A Hartree-Fock code must scan the holes in monolayer WSe₂ from $r_s=1.66$ to $2.34$, where $r_s$ measures the spacing between holes in effective Bohr radii. At each density it starts from a guessed valley polarisation $\zeta$, the population difference between the two valleys divided by the total, and refills the valleys until $\zeta$ settles. The code accepts guesses from 0.5 to 0.9. The budget allows one run per density, all from the same guess, and each run must end in the state of lowest energy. No density between 1.96 and 2.06 is needed. Which guess should be used: 0.5, 0.9 or a value between them?

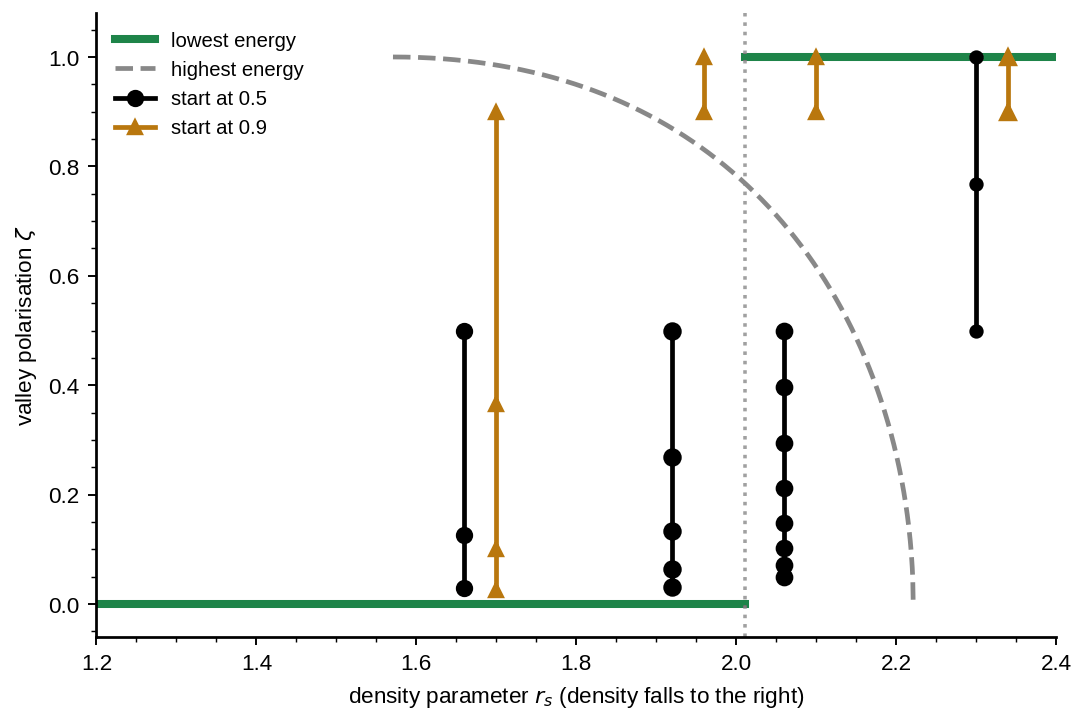

Successive markers on a run are five updates apart. The dashed curve is an energy ridge: runs that start below it slide to $\zeta=0$, and runs that start above it climb to $\zeta=1$.

**Start at 0.5.** This is the best choice if the scan stays left of the dotted line: it lies below the ridge and, of the accepted guesses, starts nearest to the green level. Just right of the line it fails: the black run at 2.06 creeps away from the green level. The failures continue until the ridge has dropped to 0.5.

**Start at 0.9.** This is the best choice right of the dotted line, where the green level is at the top and 0.9 starts nearest to it, above the ridge. Its failures are on the other side, as the orange run at 1.96 shows. They begin where the ridge drops to 0.9, and this strip is about as wide as the first.

**Start where the ridge meets the dotted line.** Both strips then shrink to nothing. This is the guess for the full scan.

**Choice: $\zeta=0.77$, with a margin of 0.05 either way.** The margin is set by the ridge heights at 1.96 and 2.06. A denser grid around the dotted line would shrink it, and runs there would settle more slowly.

The guess secures the answer of this model, which has uniform states and bare Coulomb repulsion. It doesn't secure the phase of the real layer: correlation, left out here, strongly favours equal filling.